\section*{Inflation of the mean failure rate by local CD variation}

Let every contact site of an EUV exposure have a local critical dimension (CD) $x$, Gaussian with mean $x_0$ and standard deviation $s$. If a site of given $x$ fails with probability $p_0e^{-k(x-x_0)}$, the average over sites is
\begin{equation}\label{eq:main}
\langle p\rangle=p_0\,e^{k^2s^2/2},
\end{equation}
provided the width at which the exponential reaches one lies many standard deviations below $x_0-ks^2$. The comments below derive this statement and follow each parameter to its limits.

\paragraph{Beside ``probability'': the law needs a cap.}
A probability cannot exceed one, so we take as the model
\begin{equation}\label{eq:law}
p(x)=\min\left\{1,\;p_0e^{-k(x-x_0)}\right\},\qquad k>0,\quad 0<p_0<1,
\end{equation}
and call the exponential alone the uncapped law. With $L=\ln(1/p_0)$, the cap acts below $x_c=x_0-L/k$. We require $x_c>0$, so that the negative widths formally contained in the Gaussian count as failed sites. The inflation factor is $I=\langle p\rangle/p_0$. All numbers are those of this model, with $k=2$~nm$^{-1}$, $s=0.7$~nm and an assumed $p_0=10^{-9}$.

\paragraph{Beside $k^2s^2$: two dimensionless groups.}
The problem contains the lengths $x_0$, $s$ and $1/k$. Both the law and the distribution depend on $x$ through $x-x_0$, so $x_0$ drops out at fixed $p_0$. With
\begin{equation}
z=\frac{x-x_0}{s},\qquad a=ks,
\end{equation}
the law reads $p=\min\{1,e^{-L-az}\}$, and $I$ is a function of $a$ and $L$. At fixed $p_0$, doubling $k$ therefore has the same effect as doubling $s$. Without the cap $p_0$ is a common factor and $L$ drops out as well. Here $a=1.40$ and $L=20.7$.

We write $\phi(z)=e^{-z^2/2}/\sqrt{2\pi}$ for the standard normal density and $\Phi$ for its integral from $-\infty$. Tails are expressed through the Mills ratio
\begin{equation}\label{eq:mills}
M(t)=\frac{\Phi(-t)}{\phi(t)}=\int_0^\infty e^{-tw-w^2/2}\,dw
=\frac1t-\frac1{t^3}+O(t^{-5}).
\end{equation}
The integral shows that $M$ is positive and decreasing. The series, for $t\gg1$, follows by expanding $e^{-w^2/2}$ under the integral.

\paragraph{Beside ``the average'': one completed square.}
Since $-az-z^2/2=a^2/2-(z+a)^2/2$,
\begin{equation}\label{eq:tilt}
e^{-az}\phi(z)=e^{a^2/2}\,\phi(z+a).
\end{equation}
Integration over $z$ gives the uncapped inflation factor, and with it Eq.~\eqref{eq:main}:
\begin{equation}\label{eq:I0}
I_0=e^{a^2/2}=1+\frac{a^2}{2}+\frac{a^4}{8}+O(a^6).
\end{equation}
No linear term appears, because sites at $z$ and $-z$ are equally frequent and their factors average to $\cosh az$. In the setting $I_0=2.66$ and $p_0I_0=2.66 \times 10^{-9}$, whereas the first two terms of the series give $1.98$. The mean is doubled at $a=\sqrt{2\ln2}$, or $s=0.589$~nm.

The logarithmic sensitivities are
\begin{equation}
\frac{\partial\ln I_0}{\partial\ln s}=\frac{\partial\ln I_0}{\partial\ln k}=a^2 .
\end{equation}
A small relative error in $s$ or $k$ is thus reduced in $I_0$ for $a<1$ and amplified for $a>1$, here by a factor $1.96$.

\paragraph{Beside $x_0-ks^2$: which sites fail.}
By Bayes' theorem the density of $z$ among failed sites is $p\,\phi(z)/\langle p\rangle$. For the uncapped law Eq.~\eqref{eq:tilt} makes this $\phi(z+a)$. The failed sites have a Gaussian distribution of unchanged width $s$, centred at
\begin{equation}
x_*=x_0-ks^2 .
\end{equation}
The shift is $0.980$~nm in the setting, and it equals the width at the crossover $a=1$.

Sites with $z<-t$ make up a fraction $\Phi(-t)$ of all sites and supply a fraction $\Phi(a-t)$ of the failures. For $a\ll1$ the undersized half of the sites supplies $\Phi(a)=1/2+a/\sqrt{2\pi}+O(a^3)$, so failures are spread over the whole population. For $a\gg1$ half of the failures come from a tail of weight $\Phi(-a)\simeq\phi(a)(1/a-1/a^3)$. In the setting the narrowest $8.08$\% of sites supply half of the failures. Those below $x_0-3s$, which are $0.135$\% of all sites, supply $5.48$\%.

\paragraph{Beside the factor $1/2$: two different shifts.}
Move the mean of the distribution up by $\Delta$ while $s$ and the function $p(x)$ stay fixed. The uncapped average is multiplied by $e^{-k\Delta}$, and it returns to $p_0$ at
\begin{equation}
\Delta=\frac{ks^2}{2}=0.490~\mathrm{nm}.
\end{equation}
The bias that cancels the inflation is half the distance from $x_0$ to $x_*$. Equivalently, $p(x_*)=p_0e^{a^2}$, here $7.10\,p_0$, and the uncapped mean is the geometric mean of $p(x_0)$ and $p(x_*)$.

\paragraph{Beside ``provided'': the margin is counted in units of $s$.}
Define the distances of the cap from the mean and from the centre of the failures:
\begin{equation}
b=\frac{x_0-x_c}{s}=\frac La,\qquad u=\frac{x_*-x_c}{s}=b-a .
\end{equation}
Split the average of Eq.~\eqref{eq:law} at $z=-b$ and use Eq.~\eqref{eq:tilt} above that point. With the identity $p_0I_0\,\phi(u)=\phi(b)$, which follows from $L=ab$, the result is
\begin{equation}\label{eq:cap}
\langle p\rangle=\Phi(-b)+p_0I_0\,\Phi(u)=\phi(b)\left[M(b)+M(a-b)\right].
\end{equation}
In both forms the first term counts the sites below $x_c$. The relative deficit against Eq.~\eqref{eq:main} is
\begin{equation}\label{eq:delta}
\delta=1-\frac{\langle p\rangle}{p_0I_0}=\phi(u)\left[M(u)-M(b)\right],
\qquad 0<\delta<\Phi(-u).
\end{equation}
The bounds hold because $u<b$ and $M$ is positive and decreasing. Equation~\eqref{eq:main} is therefore an upper bound on the capped mean, and $u\gg1$ suffices to make it accurate. In that regime Eq.~\eqref{eq:mills} gives
\begin{equation}
\delta=\frac{a\,\phi(u)}{ub}\left[1+O(u^{-2})\right].
\end{equation}
As $a\to0$ at fixed $L$, $u$ grows as $L/a$ and $\delta$ falls faster than any power of $a$, so the cap changes no coefficient of the series in Eq.~\eqref{eq:I0}. The setting has $u=13.4$ and $\delta=2.7 \times 10^{-42}$.

For $u>0$ the probability at the centre of the failures is $p(x_*)=e^{-au}$. Its smallness requires $au\gg1$, which for $a>1$ is a weaker demand than $u\gg1$. If $a$ and $L$ grow with $au$ fixed, $p(x_*)$ keeps any chosen small value while $u\to0$ and $\delta\to1/2$. At the assumed $p_0$ and the given $k$, the deficit reaches $0.01$ at $s=1.81$~nm, where $p(x_*)$ is still $4.8 \times 10^{-4}$.

\paragraph{Beside the exponent: what replaces it at large $a$.}
The centre $x_*$ meets the cap at $u=0$, that is, at $a=\sqrt L$. There
\begin{equation}
\frac{\langle p\rangle}{p_0I_0}=\frac12+\frac{M(\sqrt L)}{\sqrt{2\pi}}
=\frac12+\frac{1}{\sqrt{2\pi L}}+O(L^{-3/2}),
\end{equation}
which is $0.584$ for the assumed $p_0$. Beyond this crossover, for $b\gg1$ and $a-b\gg1$, both Mills ratios in Eq.~\eqref{eq:cap} can be expanded:
\begin{equation}\label{eq:sat}
\langle p\rangle\simeq\phi(b)\left[\frac{1}{b\,(1-L/a^2)}-\frac1{b^3}-\frac1{(a-b)^3}\right].
\end{equation}
The leading exponent of $\langle p\rangle$ changes from $-L+a^2/2$ to $-L^2/(2a^2)$. The two expressions meet at $a=\sqrt L$ with the same value $-L/2$ and the same slope $\sqrt L$. The second equals $-(x_0-x_c)^2/(2s^2)$, so the rate is now governed by the chance of finding a site near or below $x_c$.

The capped and uncapped means rise together from $p_0$ and part near $a=\sqrt L$, or $s=2.28$~nm, beyond which the capped mean bends over while the uncapped one climbs past one. The curves are Eqs.~\eqref{eq:cap} and \eqref{eq:main} as functions of $s$, at $k=2$~nm$^{-1}$ and the assumed $p_0=10^{-9}$.

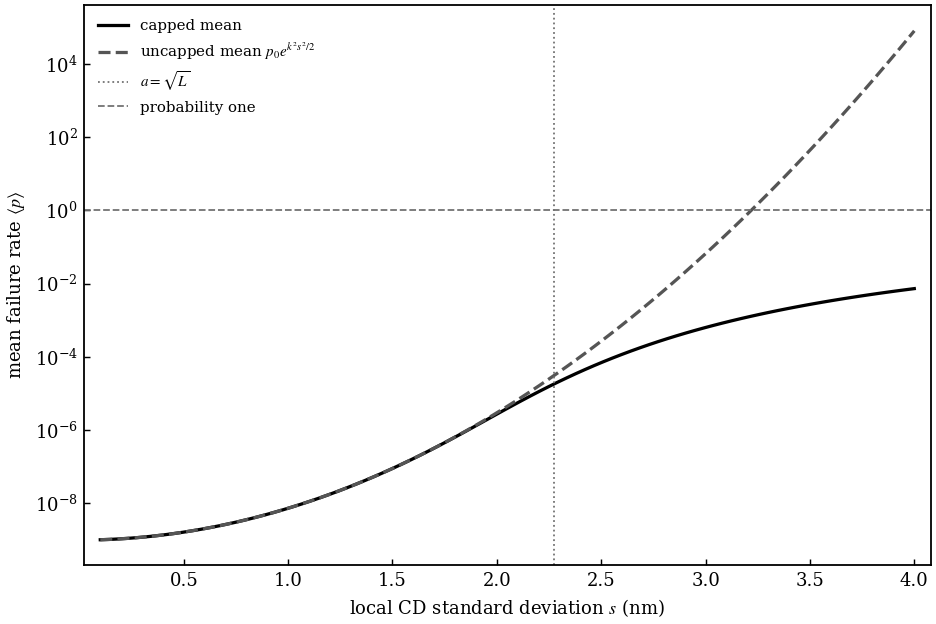

The two terms of Eq.~\eqref{eq:cap} are equal when $a=2b$, or $a=\sqrt{2L}$. At this point sites below $x_c$ supply half of the failures, and Eq.~\eqref{eq:main} would give a mean of one. The last crossover is $b=1$, or $a=L$. For $a\gg\max(L,1)$ we expand $\Phi(-b)$ in small $b$ and use $M(a-b)\simeq1/a$:
\begin{equation}
\langle p\rangle=\frac12-\frac{L-1}{\sqrt{2\pi}\,a}+O(a^{-3})\qquad(L\ \text{fixed}).
\end{equation}
The inflation factor thus tends to $1/(2p_0)$. The table compares Eqs.~\eqref{eq:main} and \eqref{eq:cap} at the given $k$ and the assumed $p_0$.

\begin{center}
\begin{tabular}{ccccc}
$s$ (nm) & $a$ & $u$ & uncapped mean & capped mean\\
\hline
$0.7$ & $1.40$ & $13.4$ & $2.66 \times 10^{-9}$ & $2.66 \times 10^{-9}$\\
$1.4$ & $2.80$ & $4.60$ & $5.04 \times 10^{-8}$ & $5.04 \times 10^{-8}$\\
$2$ & $4$ & $1.18$ & $2.98 \times 10^{-6}$ & $2.74 \times 10^{-6}$\\
$3$ & $6$ & $-2.55$ & $0.0657$ & $6.34 \times 10^{-4}$\\
$4$ & $8$ & $-5.41$ & $7.90 \times 10^{4}$ & $0.00729$
\end{tabular}
\end{center}

\paragraph{Beside $p_0$ and $k$: what is held fixed.}
For $L\to\infty$ at fixed $a$, $u$ diverges and $I\to I_0$. For the opposite limit we differentiate Eq.~\eqref{eq:cap}. The terms from the moving boundary cancel, leaving $\partial\langle p\rangle/\partial L=-p_0I_0\Phi(u)$, so that
\begin{equation}
\langle p\rangle=\frac12+(1-L)\,\frac{M(a)}{\sqrt{2\pi}}+O(L^2).
\end{equation}
Since $M(a)<M(0)=\sqrt{\pi/2}$, the factor $I$ is below one as $p_0\to1$: wide sites gain, while narrow sites are already at the cap.

If $k$ is raised at fixed $x_0$, $x_c$ and $s$, then $b$ stays constant and $p_0=e^{-ab}$ falls. By Eq.~\eqref{eq:cap} the mean then decreases monotonically towards $\Phi(-b)$, with leading excess $\phi(b)/a$. A steeper law cannot bring the rate below the fraction of sites narrower than $x_c$.

\paragraph{Beside the straight line in $\ln p$: curvature.}
Add a term $-c(x-x_0)^2/2$, with $c>0$, to the logarithm of the uncapped law. This introduces a third group, $\gamma=cs^2$. Completing the square in $-az-(1+\gamma)z^2/2$ moves the centre of the failures to $z=-a/(1+\gamma)$ and gives
\begin{equation}
I_\gamma=\frac{1}{\sqrt{1+\gamma}}\exp\frac{a^2}{2(1+\gamma)},\qquad
\ln I_\gamma=\frac{a^2}{2}-\frac{\gamma(1+a^2)}{2}+O(\gamma^2).
\end{equation}
Equation~\eqref{eq:main} survives for $\gamma(1+a^2)\ll2$. When $a$ and $\gamma$ are both small, $\ln I_\gamma\simeq(a^2-\gamma)/2$, and inflation turns into reduction at $c\simeq k^2$. For $\gamma\gg\max(1,a^2)$ the law is a peak narrower than the distribution, and $I_\gamma\simeq\gamma^{-1/2}[1+(a^2-1)/(2\gamma)]$.

An assumed $c=0.1$~nm$^{-2}$ gives $\gamma=0.049$ and $I_\gamma=2.49$; the first-order logarithm gives $2.48$. The maximum of this law, $p_0e^{k^2/(2c)}=0.49$, is below one, so it needs no cap.

\paragraph{Beside ``Gaussian'': skewness.}
Return to the uncapped exponential and set $z=(n-G)/\sqrt n$, where $G>0$ has the gamma density $G^{n-1}e^{-G}/\Gamma(n)$. The mean and variance of $x$ are unchanged, and its skewness is $-g$ with $g=2/\sqrt n$, a tail towards narrow contacts. With $\eta=ga/2$ we have $e^{-az}=e^{\eta(G-n)}$, and the gamma integral gives, for $\eta<1$,
\begin{equation}
\ln I_g=-n\left[\eta+\ln(1-\eta)\right]
=\frac{a^2}{2}+\frac{ga^3}{6}+\frac{g^2a^4}{16}+\dots
\end{equation}
The Gaussian result is recovered when $ga\ll2$ and $ga^3\ll6$. For $ga\ge2$ the uncapped average diverges, so $k$ and $s$ alone set no upper bound on it. An assumed $g=0.2$ gives $I_g=2.95$, which is $11$\% above $I_0$.

\paragraph{Beside $s$: scaling with dose.}
Assume that $x$ is the sum of two independent Gaussian parts, one with fixed variance $s_f^2$ and one with a counting-noise variance $B/D$ at dose $D$. Hold $k$, $p_0$ and $x_0$ fixed. The variances add, so
\begin{equation}
I_0=I_f\,e^{D_*/D},\qquad I_f=e^{k^2s_f^2/2},\qquad D_*=\frac{k^2B}{2}.
\end{equation}
For $D\gg D_*$ this is $I_f(1+D_*/D+\dots)$. The two variances are equal at $D_f=B/s_f^2$, and for $D\ll D_f$ we have $\ln I_0=(D_*/D)(1+D/D_f)\simeq D_*/D$. The growth at low dose crosses over to Eq.~\eqref{eq:sat} at $a^2=L$, that is, at $D_c=2D_*/(L-k^2s_f^2)$, provided $L>k^2s_f^2$.

Assume $s_f=0.4$~nm and that the given $s$ holds at $D=50$~mJ/cm$^2$. Then $D_*$, $D_f$ and $D_c$ are $33$, $103$ and $3.29$~mJ/cm$^2$. Doubling the dose lowers $I_0$ to $1.92$, against a floor $I_f=1.38$.

\paragraph{Beside $\langle p\rangle$: how many widths determine it.}
The square of Eq.~\eqref{eq:law} is the same law with $2L$ and $2a$ in place of $L$ and $a$. Hence $\langle p^2\rangle=p_0^2e^{2a^2}$ under the stricter margin $b-2a\gg1$. This margin is $12.0$ in the setting and vanishes at $a=\sqrt{L/2}$. With $k$ and $p_0$ known, the average of $p(x)$ over $m$ independent widths then has relative variance
\begin{equation}
\frac{\langle p^2\rangle-\langle p\rangle^2}{m\,\langle p\rangle^2}=\frac{e^{a^2}-1}{m}.
\end{equation}
The numerator is $a^2+a^4/2+\dots$ for small $a$ and approaches $e^{a^2}$ for large $a$. A relative standard deviation of $0.1$ takes about $610$ widths in the setting.

\paragraph{Beside the setting: the crossovers in order.}
At the given $k$ and the assumed $p_0$, the crossovers of the capped model lie as follows.

\begin{center}
\begin{tabular}{llc}
Event & Condition & $s$ (nm)\\
\hline
shift of the failures equals $s$ & $a=1$ & $0.500$\\
mean is doubled & $a=\sqrt{2\ln2}$ & $0.589$\\
centre of the second moment meets the cap & $a=\sqrt{L/2}$ & $1.61$\\
centre of the failures meets the cap & $a=\sqrt L$ & $2.28$\\
capped sites supply half of the failures & $a=\sqrt{2L}$ & $3.22$\\
cap lies one $s$ below the mean & $a=L$ & $10.4$
\end{tabular}
\end{center}

The value $s=0.7$~nm lies above the first two crossovers and below the other four. Equation~\eqref{eq:main} therefore describes the setting, with the deficit $\delta$ found above, and the mean failure rate is $2.66$ times that of a contact of mean width.